## Problem

A CoFeB film of thickness $d$ lies on MgO and is amorphous at time $t=0$. Crystallisation starts from nuclei at the MgO interface. Find the crystallised fraction $C(z,t)$ at height $z$ above this interface, show that the growing crystals form an increasingly flat front, and evaluate the result for a film of 20 nm.

**Premises and conventions**

1. The film fills the slab $0\le z\le d$, with the MgO interface at $z=0$. Laterally it is unbounded.
2. All nuclei are present at $t=0$. They are points in the plane $z=0$, placed independently and uniformly, with mean number $N$ per area. No nuclei form in the film or at its top surface.
3. A crystal grows into amorphous material at the same constant speed $v$ in every direction. Growth stops where two crystals meet, and crystallised material stays crystallised.
4. The fraction $C(z,t)$ is the expected share of the area at height $z$ that is crystalline at time $t$.

The abbreviation $R=vt$ is used for the radius of an unobstructed hemisphere.

## Solution

### (a) When is a given point crystalline?

**Claim.** A point $P$ of the film is crystalline at time $t$ if and only if at least one nucleus lies within the distance $R=vt$ of $P$.

*Necessity.* A crystal that has reached $P$ has grown along some path from its nucleus to $P$. The path is at least as long as the straight distance, and growth covers at most the length $vt$ in the time $t$. The nucleus therefore lies within $vt$ of $P$.

*Sufficiency.* Growth stops at contacts between crystals, so it must be shown that a contact cannot keep $P$ amorphous. Let $A$ be the nucleus nearest to $P$, with $|AP|\le vt$. Let $Q$ be any point on the segment $AP$, and $B$ any other nucleus. The triangle inequality and $|BP|\ge|AP|$ give

$$|BQ|\ \ge\ |BP|-|QP|\ \ge\ |AP|-|QP|\ =\ |AQ| .$$

No other crystal can thus reach $Q$ before the crystal from $A$ does. This holds for every $Q$ on the segment, so growth from $A$ towards $P$ is not blocked on the way. The segment stays inside the film because a slab is convex. The point $P$ is crystalline at the latest at the time $|AP|/v\le t$. If two nuclei are equally near, their crystals arrive together and $P$ is crystalline as well. $\square$

The crystalline region is therefore the union of all hemispheres of radius $R$, cut off at the top surface. Overlaps of the hemispheres need no separate correction, since a union counts each point once.

### (b) The area in which a nucleus must lie

Let $P$ be at height $z$, and let $\rho$ be the lateral distance between a nucleus and the foot of the perpendicular from $P$ to the interface. The distance from the nucleus to $P$ is $\sqrt{\rho^2+z^2}$. The condition from part (a) becomes

$$\rho^2+z^2\le R^2 .$$

For $z>R$ no real $\rho$ satisfies it, and $P$ is amorphous. For $z\le R$ the nucleus must lie in a disc on the interface with radius $\sqrt{R^2-z^2}$ and area

$$a(z,t)=\pi\left(R^2-z^2\right)=\pi\left(v^2t^2-z^2\right).$$

### (c) The probability that this disc is empty

Take first a finite interface area $S$ that contains the disc and holds $n=NS$ nuclei. One nucleus misses the disc with probability $1-a/S$. The positions are independent, so all $n$ nuclei miss it with probability

$$\left(1-\frac{a}{S}\right)^{n}=\left(1-\frac{Na}{n}\right)^{n}\ \longrightarrow\ e^{-Na}\qquad (n\to\infty,\ N\ \text{fixed}).$$

This is the probability that $P$ is still amorphous. It is the same for all points at height $z$, so it equals the expected amorphous share of the area at that height. Hence

$$\boxed{\,C(z,t)=\begin{cases}1-\exp\!\left[-\pi N\left(v^2t^2-z^2\right)\right], & 0\le z\le vt,\\[2pt] 0, & z>vt,\end{cases}\qquad 0\le z\le d.\,}$$

The two branches agree at $z=vt$, where both give zero.

**The share in one large sample.** For two disjoint discs of area $a$, the same limit gives the probability $e^{-2Na}=e^{-Na}\,e^{-Na}$ that both are empty. Two points at height $z$ whose lateral separation exceeds $2\sqrt{R^2-z^2}$ are therefore uncorrelated. In a window of area $W$, each point is correlated at most with points in a surrounding disc of area $4a$. The covariance of two yes-or-no variables is at most $1/4$ in magnitude. The variance of the crystalline share in the window is then at most

$$\frac{1}{W^2}\,W\cdot 4a\cdot\frac14=\frac{a}{W},$$

which tends to zero as $W\to\infty$. The measured share in a large window thus converges in probability to $C(z,t)$.

**Check at low density.** To first order in $N$ the result is $C=\pi N(R^2-z^2)$. While $R\le d$, the crystalline volume per interface area is then

$$\int_0^R \pi N\left(R^2-z^2\right)dz=N\,\frac{2\pi R^3}{3}.$$

This is the number of nuclei per area times the volume of one hemisphere, as required when overlaps are of higher order in $N$.

### (d) The local height of the front

Let $\rho$ now be the lateral distance from a chosen vertical line to its nearest nucleus. By part (b), a point on this line is crystalline if and only if $z^2\le R^2-\rho^2$. While $R\le d$, each vertical line is therefore crystalline from the interface up to one height

$$H=\begin{cases}\sqrt{R^2-\rho^2}, & \rho\le R,\\ 0, & \rho>R,\end{cases}$$

and amorphous above it. The front is the surface formed by these heights. For $0<z\le R$, the result of part (c) is the probability that $H\ge z$.

The height $z_f$ at which the crystalline fraction equals $f$ follows from $C(z_f,t)=f$:

$$\pi N\left(R^2-z_f^2\right)=-\ln(1-f)
\quad\Longrightarrow\quad
z_f=\sqrt{R^2+\frac{\ln(1-f)}{\pi N}} .$$

The logarithm is negative, so $z_f<R$ for $0<f<1$. The height is real if $\pi N R^2\ge-\ln(1-f)$.

### (e) Why the front becomes planar

Define the front width as the distance between the heights with crystalline fractions $1/10$ and $9/10$:

$$w=z_{1/10}-z_{9/10}.$$

Both heights exist once $\pi N R^2\ge\ln 10$. The difference of their squares is

$$z_{1/10}^2-z_{9/10}^2=\frac{\ln(9/10)-\ln(1/10)}{\pi N}=\frac{\ln 9}{\pi N}.$$

Division by the sum of the heights gives

$$w=\frac{\ln 9}{\pi N\left(z_{1/10}+z_{9/10}\right)} .$$

Both heights in the denominator increase with $R$, so $w$ decreases as growth proceeds. The half-crystallised height

$$z_{1/2}=\sqrt{R^2-\frac{\ln 2}{\pi N}}$$

increases at the same time. The ratio $w/z_{1/2}$ therefore falls steadily. The front is called planar here when

$$\frac{w}{z_{1/2}}\le\frac{1}{10}.$$

Once this criterion is met, it remains met until the first crystals touch the top surface at $t=d/v$. A planar front forms within the film if the criterion is reached before that time.

### (f) The crystallised fraction of the whole film

The fraction of the film volume that has crystallised is the average of $C$ over the thickness,

$$X(t)=\frac1d\int_0^d C(z,t)\,dz .$$

Set $\kappa=\sqrt{\pi N}$ and define

$$D(x)=e^{-x^2}\int_0^x e^{s^2}\,ds .$$

**Before contact with the top surface, $R\le d$.** The integrand vanishes above $z=R$. With $s=\kappa z$,

$$X=\frac1d\left[R-e^{-\kappa^2R^2}\int_0^R e^{\kappa^2z^2}dz\right]
=\frac1d\left[R-\frac{D(\kappa R)}{\kappa}\right].$$

The bracket is the mean front height $\bar H$, because the crystalline volume per area is the mean of $H$.

**After contact, $R>d$.** The upper branch of $C$ applies throughout the film, and the integral ends at $d$:

$$X=1-\frac{e^{-\kappa^2R^2}}{d}\int_0^d e^{\kappa^2z^2}dz
=1-e^{-\pi N(R^2-d^2)}\,\frac{D(\kappa d)}{\kappa d}.$$

At $R=d$ both expressions give $1-D(\kappa d)/(\kappa d)$, so $X$ is continuous.

### (g) Numerical illustration

Consider the film of thickness 20 nm after an anneal of 300 s. The model takes an assumed nucleus density of 0.02 nm$^{-2}$ and an assumed growth speed of 0.05 nm/s. All results below belong to this model system.

The drop from crystalline to amorphous material moves up through the film and becomes steeper with time, which is the flattening of the front derived in part (e). The curves show the crystallised fraction $C(z,t)$ against the height $z$ at four annealing times, with $N$ = 0.02 nm$^{-2}$ and $v$ = 0.05 nm/s held fixed.

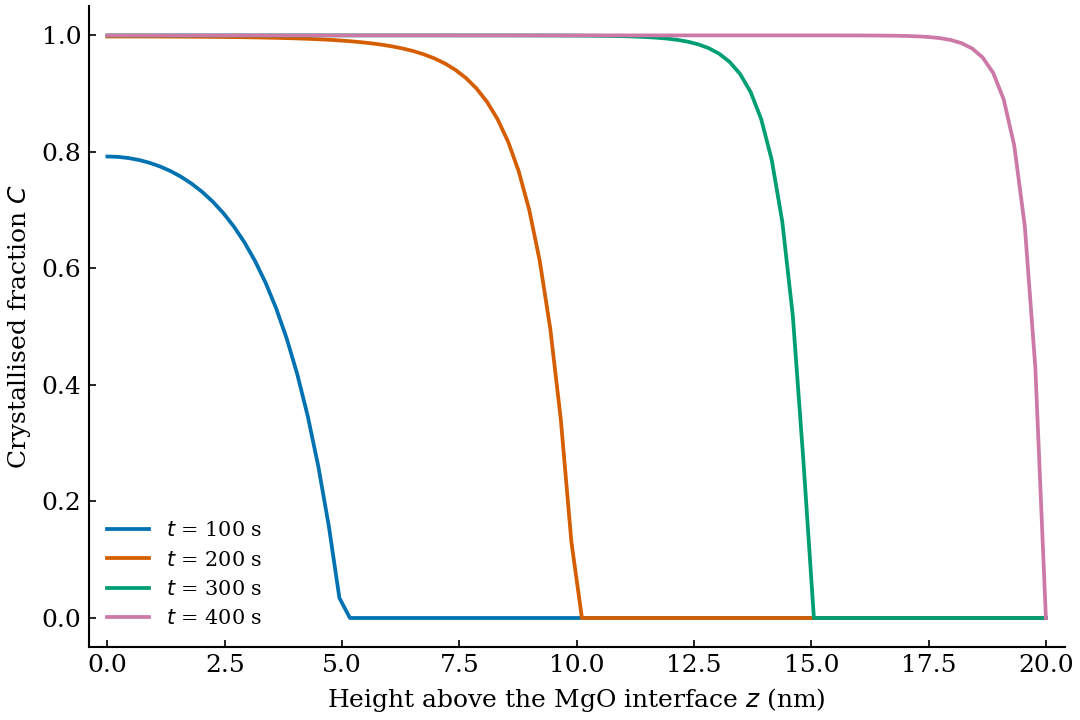

The hemisphere radius is $R=vt$ = 15 nm. This is less than $d$, so the crystals have not reached the top surface. The dimensionless exponent at the interface is $\pi N R^2$ = 14.1.

At the height $z$ = 14 nm, the disc that must contain a nucleus has the area $a$ = 91.1 nm$^2$. The expected number of nuclei in it is $Na$ = 1.82, and the crystallised fraction is

$C = 1-e^{-Na}$ = 0.838.

The formulas of parts (d) to (f) give the shape of the front at the same time:

| Quantity | Value |
|---|---|
| Height with fraction $1/10$, $z_{1/10}$ | 14.9 nm |
| Height with fraction $1/2$, $z_{1/2}$ | 14.6 nm |
| Height with fraction $9/10$, $z_{9/10}$ | 13.7 nm |
| Front width $w$ | 1.22 nm |
| Ratio $w/z_{1/2}$ | 0.0834 |
| Mean front height $\bar H$ | 14.4 nm |
| Crystallised fraction of the film $X$ | 0.722 |

The ratio $w/z_{1/2}$ is below $1/10$, so the front is planar by the criterion of part (e). Solving $w/z_{1/2}=1/10$ for the radius gives $R$ = 13.8 nm, reached at $t$ = 276 s. First contact with the top surface follows at $d/v$ = 400 s. In this model the planar front therefore forms inside the film, and at 300 s the plane at 14 nm is crystallised to 83.8 %.